Dear colleague,

Suppose you switch off the forward current of your 4H silicon carbide p-i-n diode at 500 K and read the slope of the open-circuit voltage just after the ohmic drop. Which way, and by how much, does that slope move if you

(a) heat the diode to 600 K,
(b) halve the carrier lifetime,
(c) raise the base doping by a factor of 100,
(d) lower the forward current by a factor of 100,
(e) heat it to 600 K while the lifetime grows by an assumed factor of 1.5?

Whatever is not named stays fixed. I answer for a model diode, so the numbers below belong to the model.

THE MODEL

The lightly doped n-type base has an assumed thickness d = 20 μm, an assumed ionised donor density N = 10¹⁵ cm⁻³ and an assumed lifetime τ = 2 μs, the same at all injection levels. The forward current density is J = 2 A/cm². The excess density Δ of electrons and holes is uniform, carriers recombine in the base alone, and charge stored elsewhere is neglected. Boltzmann statistics hold.

In the steady state, the current supplies g = J/(qd) pairs per volume and time, with q the elementary charge. Recombination removes Δ/τ, so the starting density is Δ₀ = gτ = 1.25 × 10¹⁶ cm⁻³.

At turn-off the current stops and the ohmic drop vanishes with it. The quasi-Fermi levels are taken as flat up to their contacts, so the remaining voltage measures their separation:

V = (kT/q) ln(np/nᵢ²), with n = N + Δ and p ≈ Δ.

The last step neglects the equilibrium hole density nᵢ²/N against Δ. I assume that the intrinsic density nᵢ is at most 10⁷ cm⁻³ at both temperatures. The neglected density is then at most 0.100 cm⁻³, and the lower bound on qV/kT among all five cases and the starting case is 34.9, reached in (d). The voltage is thus well above kT/q throughout.

With dΔ/dt = −Δ/τ, differentiation gives

|dV/dt| = m kT/(qτ), m = 1 + Δ/(N + Δ),

or, solved for the lifetime, τ = m (kT/q)/|dV/dt|. The factor m tends to 1 at low injection (Δ ≪ N) and to 2 at high injection (Δ ≫ N).

You read the slope at a delay much shorter than τ, so Δ = Δ₀ = gτ. Calling its magnitude S, we have

S = (kT/q) [1/τ + g/(N + gτ)].

FIRST BY REASONING

(a) Temperature appears in the prefactor alone. The slope rises in proportion to T, although the lifetime has not changed.

(b) Both terms in the bracket grow when τ shrinks, so the slope rises. The first term doubles. The second less than doubles, because the same current now maintains half the excess density and the base moves towards low injection. The slope therefore rises by a factor somewhat below 2.

(c) More doping shrinks the second term and leaves the first alone. The slope falls, but by less than a factor of 2, since m stays between 1 and 2.

(d) Less current also shrinks the second term. Dividing g by a number changes g/(N + gτ) exactly as multiplying N by that number does. Cases (c) and (d) must give the same slope.

(e) Heating steepens the decay and the longer lifetime flattens it. Since m cannot exceed 2, the new slope divided by the old one is below (T′/T)(τ/τ′)(2/m), where primes mark the new values and m the old factor. This bound is 0.831, so the lifetime wins and the slope falls.

THEN BY CALCULATION

At the start Δ₀/N = 12.5 and m = 1.93, which gives S = 41.5 V/ms. The changes give:

(a) S = 49.8 V/ms, a factor of 1.20
(b) S = 80.2 V/ms, a factor of 1.93
(c) S = 23.9 V/ms, a factor of 0.577
(d) S = 23.9 V/ms, a factor of 0.577
(e) S = 33.6 V/ms, a factor of 0.810

All five signs agree with the reasoning, and (c) and (d) coincide.

Why do more doping and less current lead to the same slope? The plot shows S against the forward current density for the original base doping and for 100 times that doping, with T = 500 K and τ = 2 μs held fixed. The extra doping shifts the whole curve to currents 100 times higher, so the raised-doping curve at 2 A/cm² is exactly as high as the original one at 0.02 A/cm².

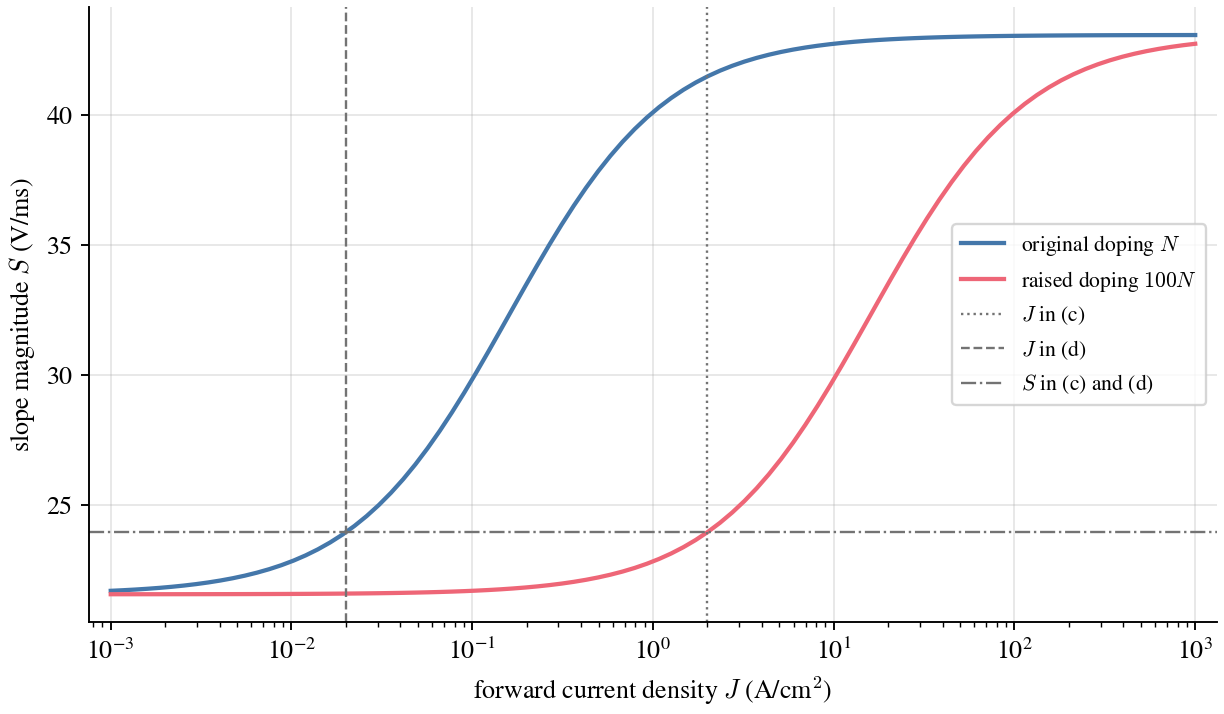

WHAT THIS MEANS FOR YOUR LIFETIMES

A changed slope is not yet a changed lifetime. In (d) the lifetime is still 2 μs, but m has dropped to 1.11. If you kept m = 2 there, you would report 3.60 μs. In (a), keeping the old temperature in the formula would give 1.67 μs, which is too short. So take T and Δ₀/N for each reading before you convert its slope into τ.